\section{Van Vleck's exchange splitting of the configuration $l^n s$}

An $s$ electron coupled to a term of spin $S>0$ of the shell $l^n$ gives two terms, of total spin $S+\frac12$ and $S-\frac12$. We derive their separation by reducing the Coulomb interaction between the two shells to an operator built from their electron numbers and spins.

\subsection{Premises and notation}

\begin{enumerate}
\item The Hamiltonian is nonrelativistic. It consists of the kinetic energy, the attraction of a fixed nucleus and the repulsion $v=\kappa/r_{12}$ of each electron pair, with $\kappa=e^2/4\pi\varepsilon_0$. It contains no spin-dependent term and no external field. Angular momenta are measured in units of $\hbar$.
\item The electrons occupy orthonormal central-field orbitals. The $n$ equivalent electrons, with $l\ge1$, have the orbitals $r^{-1}P_l(r)Y_{lm}$, and the $s$ electron has $r^{-1}P_s(r)Y_{00}$. The radial functions are real, normalised by $\int_0^\infty P^2\,dr=1$, and the same for all states of the configuration. The remaining shells are closed.
\item Energies are taken to first order: the Hamiltonian is diagonalised within the single configuration $l^n s$.
\end{enumerate}

By the closed-shell theorem, the direct and exchange interaction of an electron with a filled shell is independent of the electron's orbital and spin projections. The one-electron energies and the interactions involving closed shells therefore add up to a constant $E_c$ of the configuration, and
\begin{equation}
H=E_c+H_{ll}+V_{ls}.
\label{eq:H}
\end{equation}
Here $H_{ll}$ is the repulsion within the shell $l^n$, and $V_{ls}$ is the repulsion between that shell and the $s$ electron.

The operator $H_{ll}$ commutes with the orbital angular momentum $\mathbf L$ and the spin $\mathbf S$ of the shell. Its eigenstates $|\alpha SLM_SM_L\rangle$, with energies $E(\alpha SL)$, form the parent terms. The label $\alpha$ distinguishes terms of equal $S$ and $L$, and is chosen so that $H_{ll}$ is diagonal in it.

\subsection{The interaction between the shells}

Let $a^\dagger_{m\sigma}$ create an $l$ electron and $b^\dagger_\sigma$ an $s$ electron, with spin projection $\sigma=\pm\frac12$. These operators obey the fermion anticommutation relations, which take care of antisymmetry. For general spin orbitals with annihilation operators $c_\mu$, the repulsion is
\begin{equation}
V=\frac12\sum_{\mu\nu\mu'\nu'}\langle\mu\nu|v|\mu'\nu'\rangle\,
c^\dagger_\mu c^\dagger_\nu c_{\nu'}c_{\mu'},
\end{equation}
where electron 1 occupies $\mu$ and $\mu'$, and electron 2 occupies $\nu$ and $\nu'$.

By premise 3, $V_{ls}$ consists of the terms that remove one electron from each shell and put one back into each. There are four ways of assigning the shells to the indices. They are equal in pairs, because $v$ is symmetric in the two electrons, and this cancels the factor $\frac12$. Since $v$ leaves the spin of each electron unchanged,
\begin{equation}
V_{ls}=\sum_{mm'\sigma\sigma'}\Bigl[
D_{mm'}\,a^\dagger_{m\sigma}b^\dagger_{\sigma'}b_{\sigma'}a_{m'\sigma}
+K_{mm'}\,a^\dagger_{m\sigma}b^\dagger_{\sigma'}a_{m'\sigma'}b_{\sigma}\Bigr],
\label{eq:Vls}
\end{equation}
with the direct and exchange integrals over the spatial orbitals
\begin{equation}
D_{mm'}=\langle lm,s|v|lm',s\rangle,\qquad
K_{mm'}=\langle lm,s|v|s,lm'\rangle .
\end{equation}

To evaluate them we use the multipole expansion
\begin{equation}
\frac1{r_{12}}=\sum_{k=0}^\infty\frac{4\pi}{2k+1}\,\frac{r_<^k}{r_>^{k+1}}
\sum_{q=-k}^{k}Y_{kq}(\Omega_1)\,Y^*_{kq}(\Omega_2),
\end{equation}
where $r_<$ and $r_>$ are the smaller and the larger of $r_1$ and $r_2$.

In the direct integral, electron 2 has the isotropic angular density $|Y_{00}|^2=1/4\pi$. Integration over $\Omega_2$ selects $k=q=0$, and integration over $\Omega_1$ then gives $\delta_{mm'}$:
\begin{equation}
D_{mm'}=F^0\delta_{mm'},\qquad
F^0=\kappa\int_0^\infty\!\!\int_0^\infty\frac{P_l^2(r_1)P_s^2(r_2)}{r_>}\,dr_1dr_2 .
\label{eq:D}
\end{equation}

In the exchange integral, each angular integration contains one constant factor $Y_{00}=(4\pi)^{-1/2}$ and reduces to an orthonormality relation:
\begin{equation}
\int Y^*_{lm}Y_{kq}Y_{00}\,d\Omega_1\int Y_{00}Y^*_{kq}Y_{lm'}\,d\Omega_2
=\frac{\delta_{kl}\,\delta_{qm}\,\delta_{qm'}}{4\pi}.
\end{equation}
The multipole $k=l$ is selected, and the factor $4\pi$ of the expansion cancels. Hence
\begin{equation}
K_{mm'}=K\delta_{mm'},\qquad K=\frac{G^l}{2l+1},
\label{eq:K}
\end{equation}
with Slater's exchange integral
\begin{equation}
G^l=\kappa\int_0^\infty\!\!\int_0^\infty\rho(r_1)\,\frac{r_<^l}{r_>^{l+1}}\,\rho(r_2)\,dr_1dr_2,
\qquad \rho=P_lP_s .
\label{eq:G}
\end{equation}
The superscripts on $F^0$ and $G^l$ denote the multipole order. Both $D_{mm'}$ and $K_{mm'}$ are multiples of the unit matrix, so $V_{ls}$ does not distinguish the orbitals of the $l$ shell from one another.

\subsection{Reduction to number and spin operators}

Let $\mathbf t$ be one half of the vector of Pauli matrices. The number and spin operators of the two shells are
\begin{equation}
\begin{aligned}
\hat n&=\sum_{m\sigma}a^\dagger_{m\sigma}a_{m\sigma}, &
\mathbf S&=\sum_{m\sigma\sigma'}a^\dagger_{m\sigma}\mathbf t_{\sigma\sigma'}a_{m\sigma'},\\
\hat n_s&=\sum_{\tau}b^\dagger_\tau b_\tau, &
\mathbf s&=\sum_{\tau\tau'}b^\dagger_\tau\mathbf t_{\tau\tau'}b_{\tau'} .
\end{aligned}
\end{equation}
Insert Eqs.~\eqref{eq:D} and \eqref{eq:K} into Eq.~\eqref{eq:Vls} and bring the two operators of the $l$ shell together. In the direct term $a$ passes two fermion operators and the sign is kept. In the exchange term it passes one and the sign is reversed:
\begin{equation}
V_{ls}=F^0\,\hat n\hat n_s-K\sum_{m\sigma\sigma'}
a^\dagger_{m\sigma}a_{m\sigma'}\,b^\dagger_{\sigma'}b_\sigma .
\label{eq:ordered}
\end{equation}

The unit matrix and the three Pauli matrices form an orthogonal basis of the $2\times2$ matrices. Their completeness relation is
\begin{equation}
\delta_{\sigma\tau'}\delta_{\sigma'\tau}
=\tfrac12\,\delta_{\sigma\sigma'}\delta_{\tau\tau'}
+2\,\mathbf t_{\sigma\sigma'}\cdot\mathbf t_{\tau\tau'} .
\end{equation}
Multiply it by $a^\dagger_{m\sigma}a_{m\sigma'}b^\dagger_\tau b_{\tau'}$ and sum over all indices. The left side becomes the sum in Eq.~\eqref{eq:ordered}, and the right side becomes $\frac12\hat n\hat n_s+2\,\mathbf S\cdot\mathbf s$. Thus
\begin{equation}
V_{ls}=F^0\,\hat n\hat n_s-K\left(\tfrac12\hat n\hat n_s+2\,\mathbf S\cdot\mathbf s\right).
\label{eq:general}
\end{equation}
In the configuration $l^n s$ the number operators have the values $n$ and $1$, so that
\begin{equation}
V_{ls}=nF^0-\frac{G^l}{2l+1}\left(\frac n2+2\,\mathbf S\cdot\mathbf s\right).
\label{eq:VanVleck}
\end{equation}
No step has restricted the filling: $n$ is the number of electrons for the whole range $0\le n\le4l+2$.

In Racah's classification, $\hat n$ and $\mathbf S$ are double tensors of orbital rank zero and of spin ranks zero and one. The first is constant within the shell $l^n$, and the second acts within each spin multiplet. Neither connects different parent terms, and their matrix elements follow from $n$, $S$ and $M_S$ without coefficients of fractional parentage.

\subsection{Term energies}

The $s$ electron carries no orbital angular momentum, so the total orbital quantum number is the $L$ of the parent. Couple the spins to $\mathbf S'=\mathbf S+\mathbf s$. The coupled states are built from a single parent term and remain eigenstates of $H_{ll}$. Squaring $\mathbf S'$ shows that they are also eigenstates of $2\,\mathbf S\cdot\mathbf s$, with eigenvalues
\begin{equation}
S'(S'+1)-S(S+1)-\tfrac34=
\begin{cases}
S, & S'=S+\frac12,\\
-(S+1), & S'=S-\frac12 .
\end{cases}
\label{eq:eigen}
\end{equation}
They therefore diagonalise Eq.~\eqref{eq:H}. With $E_\pm$ denoting the energy for $S'=S\pm\frac12$,
\begin{equation}
E_+=\bar E-SK,\qquad E_-=\bar E+(S+1)K,
\label{eq:levels}
\end{equation}
where
\begin{equation}
\bar E=E_c+E(\alpha SL)+n\left(F^0-\tfrac12K\right).
\end{equation}
The spin multiplicities are $2S+2$ and $2S$. Since $(2S+2)S=2S(S+1)$, the weighted shifts cancel, and $\bar E$ is the centre of gravity of the pair. A parent with $S=0$ gives a single doublet term, at $\bar E$.

For $S>0$, subtraction gives Van Vleck's result,
\begin{equation}
\boxed{\;\Delta E=E_--E_+=\frac{2S+1}{2l+1}\,G^l\;}
\label{eq:split}
\end{equation}
which holds under premises 1 to 3. It contains neither $L$ nor $\alpha$: within one configuration, parents of equal spin are split by equal amounts.

The order of the two terms is fixed by the sign of $G^l$. Because $r_1r_2=r_<r_>$, the kernel of Eq.~\eqref{eq:G} can be written as
\begin{equation}
\frac{r_<^l}{r_>^{l+1}}=(2l+1)\,(r_1r_2)^l\int_{r_>}^\infty\frac{du}{u^{2l+2}} .
\end{equation}
The condition $u>r_>$ means that both $r_1$ and $r_2$ are smaller than $u$. If the integration over $u$ is done last, the other two integrations factorise into a square:
\begin{equation}
G^l=(2l+1)\,\kappa\int_0^\infty\frac{du}{u^{2l+2}}
\left[\int_0^u r^l\rho(r)\,dr\right]^2 .
\end{equation}
This is positive unless $\rho$ vanishes identically. For overlapping radial functions, therefore, the term of higher spin lies lower.

\subsection{The two lines in photoemission}

The configuration $l^n s$ is reached by removing an electron from $l^n s^2$. In the initial configuration $\hat n_s=2$ and $\mathbf s=0$, so Eq.~\eqref{eq:general} is a constant, as is the repulsion of the two $s$ electrons. An initial eigenstate is then
\begin{equation}
|i\rangle=b^\dagger_{1/2}b^\dagger_{-1/2}\,|\alpha SLM_SM_L\rangle .
\end{equation}
We add the premise of sudden removal with frozen orbitals. The ion is left in the state $b_\sigma|i\rangle$, with an amplitude that is independent of $\sigma$ and the same for both lines, and the spin of the photoelectron is not detected.

The operator $b_\sigma$ leaves the parent state unchanged and leaves behind an $s$ electron of projection $-\sigma$. By Eq.~\eqref{eq:eigen}, the projectors on the two final terms of this parent are
\begin{equation}
\Pi_+=\frac{S+1+2\,\mathbf S\cdot\mathbf s}{2S+1},\qquad
\Pi_-=\frac{S-2\,\mathbf S\cdot\mathbf s}{2S+1}.
\end{equation}
The intensities are proportional to $w_\pm=\sum_\sigma\langle i|b^\dagger_\sigma\Pi_\pm b_\sigma|i\rangle$. The sum over $\sigma$ is a trace over the spin of the remaining $s$ electron. The term $\mathbf S\cdot\mathbf s$ drops out of it because the Pauli matrices are traceless, and for each $M_S$ and $M_L$
\begin{equation}
w_+=\frac{2(S+1)}{2S+1},\qquad w_-=\frac{2S}{2S+1},\qquad
\frac{w_+}{w_-}=\frac{S+1}{S}.
\label{eq:weights}
\end{equation}
The binding energy of a line is the final energy of the ion minus its initial energy. The two lines are thus separated by $\Delta E$, and the stronger one has the lower binding energy.

\subsection{Illustration: manganese $3s$ photoemission}

We take as a model a free Mn$^{2+}$ ion, which has the formal charge of manganese in MnF$_2$ and MnO. We assume that its open shell is $3d^n$ with $n=5$, in the term ${}^6S$, so that $l=2$ and $S=\frac52$. Removal of a $3s$ electron gives the final terms ${}^7S$ and ${}^5S$.

For both shells we assume hydrogenic radial functions with a common effective charge, of assumed value $Z=10$. With the Bohr radius $a_0$ and $x=2Zr/3a_0$, they are $P=(2Z/3a_0)^{1/2}\,p(x)$, where
\begin{equation}
p_{3s}=\frac{x\,(x^2-6x+6)\,e^{-x/2}}{\sqrt{72}},\qquad
p_{3d}=\frac{x^3e^{-x/2}}{\sqrt{6!}} .
\end{equation}
The regions $r_1<r_2$ and $r_1>r_2$ contribute equally to Eq.~\eqref{eq:G}. In terms of the Hartree energy $E_h=\kappa/a_0$,
\begin{equation}
G^2=\frac{2ZE_h}{3}\,\frac{2}{72\cdot6!}\int_0^\infty dx\,x^6(x^2-6x+6)\,e^{-x}
\int_x^\infty dy\,y\,(y^2-6y+6)\,e^{-y}.
\end{equation}
Integration by parts gives $x^2(x-3)e^{-x}$ for the inner integral. The outer one then follows from $\int_0^\infty x^je^{-2x}dx=j!/2^{j+1}$:
\begin{equation}
G^2=\frac{4ZE_h}{3\cdot72\cdot6!}\int_0^\infty x^8\,(x^3-9x^2+24x-18)\,e^{-2x}\,dx
=0.02279\,ZE_h .
\end{equation}

For the assumed charge, the model has $G^2=6.20$ eV and $K=G^2/5=1.24$ eV. Equation~\eqref{eq:split} gives its $3s$ splitting,
\begin{equation}
\Delta E=E({}^5S)-E({}^7S)=\tfrac65\,G^2=7.44\ \mathrm{eV}.
\end{equation}
By Eqs.~\eqref{eq:levels} and \eqref{eq:weights}, the ${}^7S$ line of the model lies 3.10 eV below the intensity-weighted mean binding energy, the ${}^5S$ line lies 4.34 eV above it, and their intensities are in the ratio $7:5$.

The number $n$ of $3d$ electrons is varied in the figure, which shows the two term energies relative to $\bar E$ and their separation for the parent of highest spin, $S=n/2$, with $K$ held at 1.24 eV; only integer $n$ have a physical meaning. Each added electron moves both terms away from the centre of gravity by $K/2$, and the term of lower spin always lies farther from it. The splitting $\Delta E=(n+1)K$ therefore grows linearly, from 2.48 eV for one electron to 7.44 eV for the half-filled shell of Mn$^{2+}$.

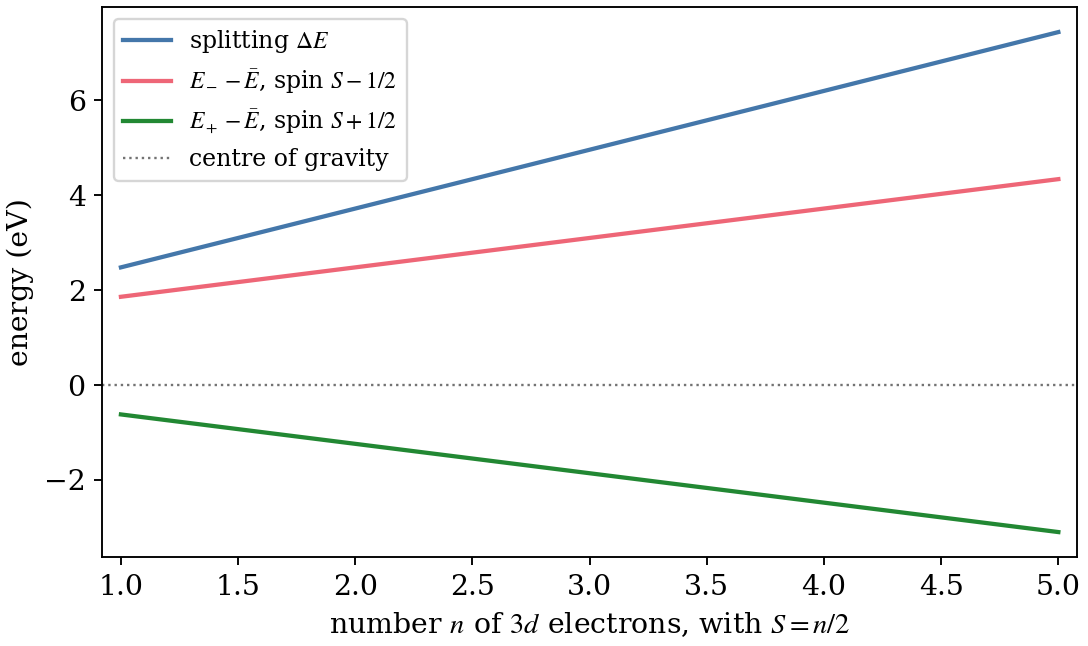

